# How much does weak damping raise the step pull-in voltage of a relay armature?

## Question

I am modelling a nickel relay armature in gas at a pressure of 1 kPa. The armature is a rigid square plate of side 100 µm. It hangs on four identical nickel beams at a distance of 2 µm from a parallel fixed electrode. Each beam is 150 µm long, 10 µm wide and 4 µm thick, clamped at one end and guided without rotation by the plate at the other. For the moving mass I assume 5 × 10⁻¹⁰ kg, and for the viscous damping coefficient at this pressure I assume 5 × 10⁻⁶ kg/s, independent of position.

The armature is at rest when the voltage jumps from zero to $V$ and stays there. Without damping, energy conservation gives me a threshold $V_d$ for pull-in. With damping, some energy is lost on the way, so the threshold must rise. What is the first correction in $1/Q$, and how many volts is it here?

## Answer

With $\omega_0=\sqrt{k/m}$ and $Q=m\omega_0/b$, the threshold for $Q\gg1$ is

$$
V_c=V_d\left[1+\frac{1-\pi/4}{Q}+O\!\left(\frac1{Q^2}\right)\right],\qquad V_d=\sqrt{\frac{k g^3}{4\varepsilon_0 A}} .
$$

The derivation finds the undamped critical trajectory, computes the energy that damping removes along it, and asks how much extra voltage replaces that energy.

### 1. Premises and scaling

Let $x$ be the displacement towards the fixed electrode, $g$ the initial gap and $A$ the plate area. The premises are:

- the spring is linear, with stiffness $k$, and the damping force is $-b\dot x$ with constant $b$;
- the field is that of an ideal parallel-plate capacitor with permittivity $\varepsilon_0$, without fringing and without contact potential;
- an ideal source holds $V$ constant after the step;
- no other force acts, and $x=\dot x=0$ at the step.

The equation of motion is then

$$
m\ddot x+b\dot x+kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}.
$$

Set $u=x/g$ and $\tau=\omega_0t$, let a prime on $u$ or $p$ denote $d/d\tau$, and divide by $kg$. Since $b\omega_0/k=b/(m\omega_0)=1/Q$,

$$
u''+\eta u'+u=\frac{\lambda}{(1-u)^2},\qquad \eta=\frac1Q,\qquad \lambda=\frac{\varepsilon_0AV^2}{2kg^3}.
$$

Write $p=u'$ and define the net static force $F$ and its potential $U$, with $U(0)=0$:

$$
F(u)=\frac{\lambda}{(1-u)^2}-u,\qquad U(u)=\frac{u^2}{2}-\frac{\lambda u}{1-u},\qquad F=-\frac{dU}{du}.
$$

The energy $E=p^2/2+U$ obeys $dE/d\tau=p(p'-F)=-\eta p^2$, so it never increases. Energies are in units of $kg^2$. Pull-in means that the armature reaches $u=1$.

### 2. Where the barrier stands

Equilibria satisfy $\lambda=h(u)$ with $h(u)=u(1-u)^2$. Its derivative is $(1-u)(1-3u)$, so $h$ rises from 0 to $4/27$ at $u=1/3$ and then falls to 0 at $u=1$. For $0<\lambda<4/27$ there are therefore two equilibria in the gap, $u_-<1/3$ and $s>1/3$.

Because $F=(\lambda-h)/(1-u)^2$, the force is positive below $u_-$, negative between $u_-$ and $s$, and positive between $s$ and 1. Hence $U$ has a minimum at $u_-$ and a maximum at $s$. The point $s$ is the top of the barrier that the armature has to cross.

### 3. The undamped threshold

For $\eta=0$ the energy keeps its initial value 0, which gives

$$
p^2=-2U=\frac{u\,[\,2\lambda-u(1-u)\,]}{1-u}.
$$

The product $u(1-u)$ has its maximum $1/4$ at $u=1/2$.

- If $\lambda>1/8$, the bracket is positive throughout the gap and the armature pulls in.
- If $\lambda<1/8$, the bracket has a simple zero below $u=1/2$, where the armature turns back.

The undamped threshold is therefore $\lambda_d=1/8$. Inserting it in the definition of $\lambda$ gives $V_d^2=kg^3/(4\varepsilon_0A)$.

At $\lambda=1/8$ the bracket is the perfect square $(1/2-u)^2$. The critical trajectory, or separatrix, is

$$
p_0(u)=\left(\frac12-u\right)\sqrt{\frac{u}{1-u}},\qquad 0\le u\le\frac12 .
$$

It ends at the barrier top, since $h(1/2)=1/8$ and $1/2>1/3$ imply $s=1/2$.

The potential $U$, in units of $kg^2$, is plotted against the displacement $u$ for three fixed values of $\lambda$, with the initial energy 0 as a horizontal line. At $\lambda=1/9$ the barrier top lies above this line, at $\lambda=1/8$ it touches the line at $u=1/2$, and at $\lambda=2/15$ it lies below, so that the undamped armature passes over it.

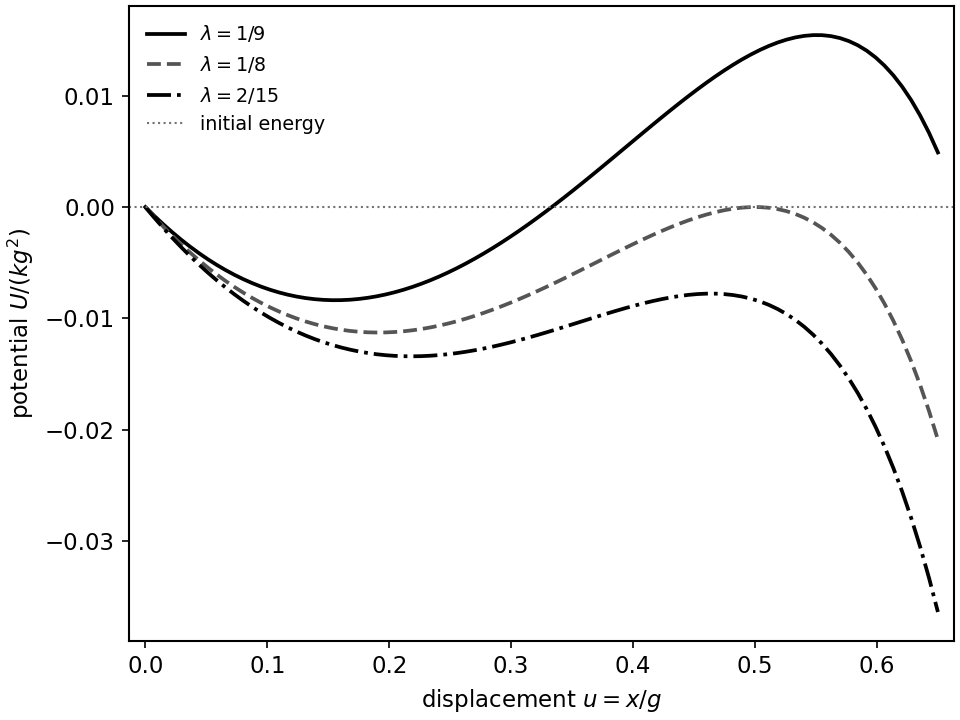

### 4. With damping there is still one threshold

On the first swing $p>0$, so $u$ can replace time as the variable. With $w=p^2/2$,

$$
\frac{dw}{du}=F(u)-\eta\sqrt{2w},\qquad w(0)=0. \tag{1}
$$

**A stop requires $F\le0$.** If $w$ falls to zero at some $u_t>0$, then $dw/du\to F(u_t)$ there. A positive limit would mean that $w$ increases towards $u_t$, which contradicts its fall to zero.

**Outcomes for $\lambda<4/27$.** There are three.

1. The first swing ends at $u_t<s$. Then $u_-\le u_t<s$, and $E=U(u_t)<U(s)$. Since $E$ cannot increase, the armature never reaches $s$, and there is no pull-in.
2. The armature passes $s$ with $w>0$. Beyond $s$ the force is positive, so $w$ cannot fall to zero, and the armature pulls in.
3. The speed tends to zero exactly at $s$. This is the critical case.

**More voltage gives more speed.** Take $\lambda_2>\lambda_1$. Near $u=0$, equation (1) gives $w\approx\lambda u$, so $w_2>w_1$ at first. If the two met at a later $u$, the slope of $w_2-w_1$ would tend there to $(\lambda_2-\lambda_1)/(1-u)^2>0$. A positive difference cannot reach zero while it increases. So $w_2>w_1$ for the whole first swing of case 1, its end point included.

**Consequence.** Suppose that the critical case occurs at $\lambda_c<4/27$, with barrier top $s_c$.

- For a larger $\lambda<4/27$, $w$ is positive up to and including $s_c$. The new barrier top lies below $s_c$, because $h$ decreases there. The armature passes it and pulls in. For $\lambda\ge4/27$, comparison with one of these pull-in trajectories shows that $w$ stays positive across the gap.
- For a smaller $\lambda$, the swing must end before $s_c$, since otherwise the critical $w$ would be positive at $s_c$. The new barrier top lies above $s_c$, so there is no pull-in.

Thus $\lambda_c$ is the threshold. It remains to show that it exists for small $\eta$ and to expand it.

### 5. Energy balance at the threshold

Compare two curves at the intermediate position $u=1/4$:

- the launch curve $p_L(u)$, which starts at $u=0$, $p=0$;
- the incoming curve $p_S(u)$, which ends at the barrier top $u=s$, $p=0$.

The critical case occurs when they coincide. Integrating (1) along each curve gives their kinetic energies at $u=1/4$:

$$
w_L=-U(1/4)-\eta\int_0^{1/4}p_L\,du,
$$

$$
w_S=U(s)-U(1/4)+\eta\int_{1/4}^{s}p_S\,du .
$$

The second sign is positive because the incoming curve must carry the energy that it still has to lose. The difference $\Delta=w_L-w_S$ is

$$
\Delta(\lambda,\eta)=G(\lambda)-\eta D(\lambda,\eta), \tag{2}
$$

with

$$
G(\lambda)=-U(s)=\frac{\lambda s}{1-s}-\frac{s^2}{2},\qquad
D=\int_0^{1/4}p_L\,du+\int_{1/4}^{s}p_S\,du .
$$

**Smoothness.** The system $u'=p$, $p'=F-\eta p$ is smooth for $u<1$.

- At $\lambda=1/8$, $\eta=0$ the launch curve reaches $u=1/4$ in finite time and with $p>0$. Smooth dependence of solutions on parameters makes $w_L$ smooth near these values.
- The barrier top $s(\lambda)$ is smooth because $dh/du=-1/4\ne0$ at $u=1/2$. There, $dF/du=2\lambda/(1-s)^3-1=1$, so the linearised system has eigenvalues $\pm1$ for $\eta=0$. Neither has zero real part, so the stable-manifold theorem with parameters applies. The incoming curve is smooth near the saddle, and following it back for a finite time makes $w_S$ smooth as well.

**Derivatives at $\lambda=1/8$, $\eta=0$.** First, $G(1/8)=1/8-1/8=0$. Next, $s$ itself depends on $\lambda$, so the chain rule gives

$$
\frac{dG}{d\lambda}=\frac{s}{1-s}+F(s)\frac{ds}{d\lambda}=\frac{s}{1-s}=1 .
$$

The shift of the barrier top drops out because $F(s)=0$. Finally, both curves tend to the separatrix as $\eta\to0$ at $\lambda=1/8$, so

$$
\frac{\partial\Delta}{\partial\eta}=-D_0,\qquad D_0=\int_0^{1/2}p_0(u)\,du .
$$

Since $\partial\Delta/\partial\lambda=1\ne0$, the implicit function theorem gives one smooth solution of $\Delta=0$ near $\lambda=1/8$:

$$
\lambda_c=\frac18+\frac{D_0}{Q}+O\!\left(\frac1{Q^2}\right). \tag{3}
$$

This proves existence for sufficiently large $Q$ and fixes the order of the remainder.

### 6. The energy lost along the separatrix

Substitute $u=\sin^2\theta$ in $D_0$. Then $du=2\sin\theta\cos\theta\,d\theta$, the square root becomes $\tan\theta$, and $1/2-u=\tfrac12\cos2\theta$. The upper limit $u=1/2$ becomes $\theta=\pi/4$. Therefore

$$
D_0=\int_0^{\pi/4}\cos2\theta\,\sin^2\theta\,d\theta
=\frac12\int_0^{\pi/4}\left(\cos2\theta-\cos^22\theta\right)d\theta .
$$

The two parts are

$$
\int_0^{\pi/4}\cos2\theta\,d\theta=\frac12,\qquad
\int_0^{\pi/4}\cos^22\theta\,d\theta=\frac{\pi}{8},
$$

and so

$$
D_0=\frac14-\frac{\pi}{16}=\frac14\left(1-\frac{\pi}{4}\right).
$$

In physical units, the leading energy loss is $kg^2D_0/Q$.

### 7. From energy to voltage

Since $\lambda\propto V^2$ and $\lambda_d=1/8$, equation (3) gives

$$
\frac{V_c}{V_d}=\sqrt{8\lambda_c}
=\sqrt{1+\frac{8D_0}{Q}+O\!\left(\frac1{Q^2}\right)}
=1+\frac{4D_0}{Q}+O\!\left(\frac1{Q^2}\right).
$$

With $4D_0=1-\pi/4$ this is

$$
\boxed{\,V_c=V_d\left[1+\frac{1-\pi/4}{Q}+O\!\left(\frac1{Q^2}\right)\right]\,}
$$

The coefficient $1-\pi/4$ equals 0.2146. It contains no dimension or material constant; these enter through $V_d$ and $Q$.

### 8. Your nickel armature

**Young's modulus.** Take the beams as stress-free single crystals with their long axes along a cube axis. Under uniaxial stress along that axis, the two transverse strains are equal, and zero transverse stress requires

$$
C_{12}e_1+(C_{11}+C_{12})e_2=0 .
$$

Inserting $e_2$ in $\sigma_1=C_{11}e_1+2C_{12}e_2$ gives

$$
Y=\frac{\sigma_1}{e_1}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
$$

The compiled room-temperature values for nickel (D. N. Blaschke) are $C_{11}$ = 248.1 GPa and $C_{12}$ = 154.9 GPa. They give $Y$ = 129 GPa.

**Stiffness.** For a slender beam of length $L$, width $a$ and thickness $d$, Euler–Bernoulli theory without end load along the span gives a cubic deflection. With zero slope at both ends and end displacement $x$, it is

$$
y(z)=x\left(\frac{3z^2}{L^2}-\frac{2z^3}{L^3}\right).
$$

With $I=ad^3/12$, its bending energy is

$$
\frac{YI}{2}\int_0^L\left(\frac{d^2y}{dz^2}\right)^2dz=\frac12\,\frac{12YI}{L^3}\,x^2 .
$$

Each beam thus contributes $12YI/L^3=Yad^3/L^3$, and the four together give

$$
k=\frac{4Yad^3}{L^3}.
$$

**Numbers.** Your dimensions, assumed mass and assumed damping coefficient lead to:

| Quantity | Value |
|---|---|
| Stiffness $k$ | 97.9 N/m |
| Natural frequency $\omega_0/(2\pi)$ | 70.4 kHz |
| Quality factor $Q=m\omega_0/b$ | 44.2 |
| Undamped threshold $V_d$ | 47.02 V |
| Relative correction $(1-\pi/4)/Q$ | 0.485 % |
| Voltage correction $V_c-V_d$ | 0.228 V |
| Threshold to first order $V_c$ | 47.25 V |

The leading damping loss $kg^2D_0/Q$ is 4.75 × 10⁻¹³ J. To first order in $1/Q$, the higher voltage supplies this energy as additional electrostatic work on the armature between $x=0$ and $x=g/2$.

For this model armature at 1 kPa, damping therefore raises the step pull-in voltage by **0.228 V**, from 47.02 V to 47.25 V, to first order in $1/Q$.